# Step height from matched pairs: the assumption of a shared defect density

## Statement

Two adjacent, identical transistors age under equal stress. Their threshold shifts, counted as positive magnitudes, are $V_1$ and $V_2$. Each charged defect adds a step drawn from an exponential distribution of mean $h$. Angle brackets denote the mean over a population of pairs, $m=\langle V_1+V_2\rangle/2$ is the mean shift, and the pair estimate of the step height is

$$H=\frac{\langle (V_1-V_2)^2\rangle}{4m}.$$

**Shared density.** If both transistors of each pair have the same local defect density, then $H=h$, whatever the variation of that density from pair to pair.

**Unequal densities.** Let the expected numbers of charged defects in the two transistors be $n_1=n(1+u)$ and $n_2=n(1-u)$, with $|u|<1$. Here $n$ varies from pair to pair with mean $\bar n$ and relative standard deviation $s$, and $u$ is independent of $n$ with mean square $\tau^2$. Then

$$H=h+m\,(1+s^2)\,\tau^2,\qquad \frac{H-h}{h}=\bar n\,(1+s^2)\,\tau^2 .$$

The estimate is too high for any $\tau>0$, and the variation $s$ between pairs, which cancels for a shared density, enters again.

## Premises

- For given $n_1$ and $n_2$, the numbers of charged defects are independent Poisson variables with these means.
- The steps are independent of each other and of the numbers, and $h$ is the same in both transistors.
- Shifts add up step by step and are read without error.

Since the transistors have equal gate areas and equal stress, $n_1/n_2$ is the ratio of their local densities of charged defects.

## Proof

**One transistor.** An exponential step $x$ has $\langle x\rangle=h$ and $\langle x^2\rangle=2h^2$. For a sum of a Poisson number of independent steps, the mean is the expected number times $\langle x\rangle$, and the variance is the expected number times $\langle x^2\rangle$. At fixed $n_i$ this gives

$$\mathrm{E}[V_i]=n_i h,\qquad \mathrm{Var}[V_i]=2n_i h^2 .$$

**One pair.** At fixed $n_1$ and $n_2$ the two shifts are independent, so their variances add. The mean square of the difference is its variance plus its squared mean:

$$\mathrm{E}[(V_1-V_2)^2]=2h^2(n_1+n_2)+h^2(n_1-n_2)^2 .$$

**Where the assumption enters.** A shared density means $n_1=n_2=n$, which removes the second term. What remains, $4h^2n$, is linear in $n$, as is the mean shift $hn$. Averaging over pairs gives $4h^2\bar n$ and $m=h\bar n$. Their ratio yields $H=h$, and the distribution of $n$ drops out.

**Without the assumption.** Now $n_1+n_2=2n$ and $n_1-n_2=2nu$. The mean shift is still $m=h\bar n$, while

$$\langle (V_1-V_2)^2\rangle=4h^2\bar n+4h^2\langle n^2\rangle\langle u^2\rangle .$$

With $\langle n^2\rangle=\bar n^2(1+s^2)$ and $\langle u^2\rangle=\tau^2$, division by $4h\bar n$ gives

$$H=h+h\bar n(1+s^2)\tau^2=h+m(1+s^2)\tau^2 .$$

The first correction is thus of second order in the mismatch $u$. Under the stated premises no higher orders follow. $\blacksquare$

## Size for a model population of pairs

The model takes these assumed parameters: $h=$ 3 mV, $\bar n=$ 10, $s=$ 0.2 and $\tau=$ 0.05. The mean shift is then 30 mV and the pair estimate is 3.078 mV. The correction amounts to 2.6 % of the step height.

For a permitted error of 10 %, the mismatch must satisfy

$$\tau\le\sqrt{\frac{(H-h)_{\max}/h}{\bar n(1+s^2)}},$$

which gives 0.098 for this model. The assumed mismatch lies below this bound.

Mismatch $\tau$ is varied along the horizontal axis, and the relative correction $(H-h)/h$ is plotted for $\bar n=$ 5, 10 and 20 at fixed $s=$ 0.2. Each curve starts flat at zero and rises quadratically. The more defects are expected, the smaller the mismatch at which the curve reaches the permitted error of 10 %.

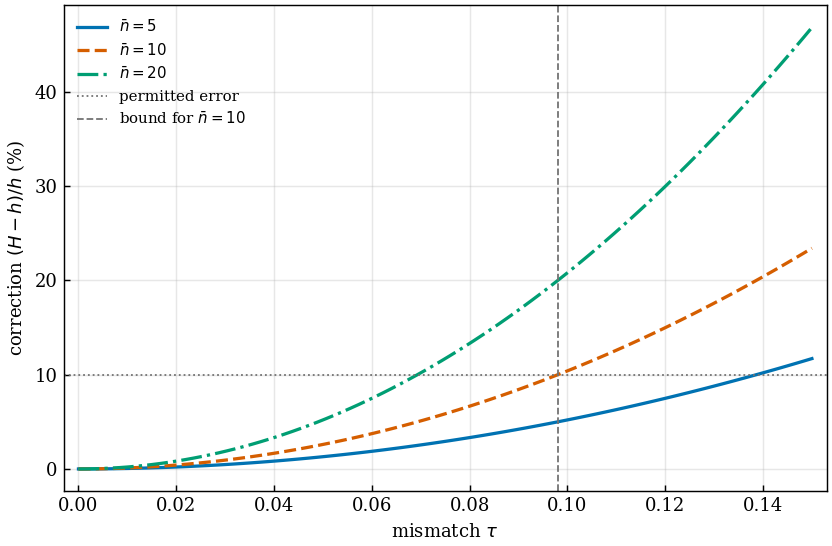

## Removing the correction

Suppose that longer stress multiplies all local means $n_1$ and $n_2$ by one common factor and leaves $h$ unchanged. Then $s$ and $\tau$ stay fixed, and $H$ is a straight line in $m$ with slope $(1+s^2)\tau^2$ and intercept $h$. For the same model:

| Expected defects $\bar n$ | Mean shift $m$ (mV) | Estimate $H$ (mV) | Correction (%) |
|---|---|---|---|
| 5 | 15 | 3.039 | 1.3 |
| 10 | 30 | 3.078 | 2.6 |
| 20 | 60 | 3.156 | 5.2 |

Two readouts $(m_a,H_a)$ and $(m_b,H_b)$ with $m_a\ne m_b$ therefore determine the step height without knowledge of $s$ or $\tau$:

$$h=\frac{m_bH_a-m_aH_b}{m_b-m_a}.$$

Applied to the first two rows, this returns 3.000 mV, the step height put into the model.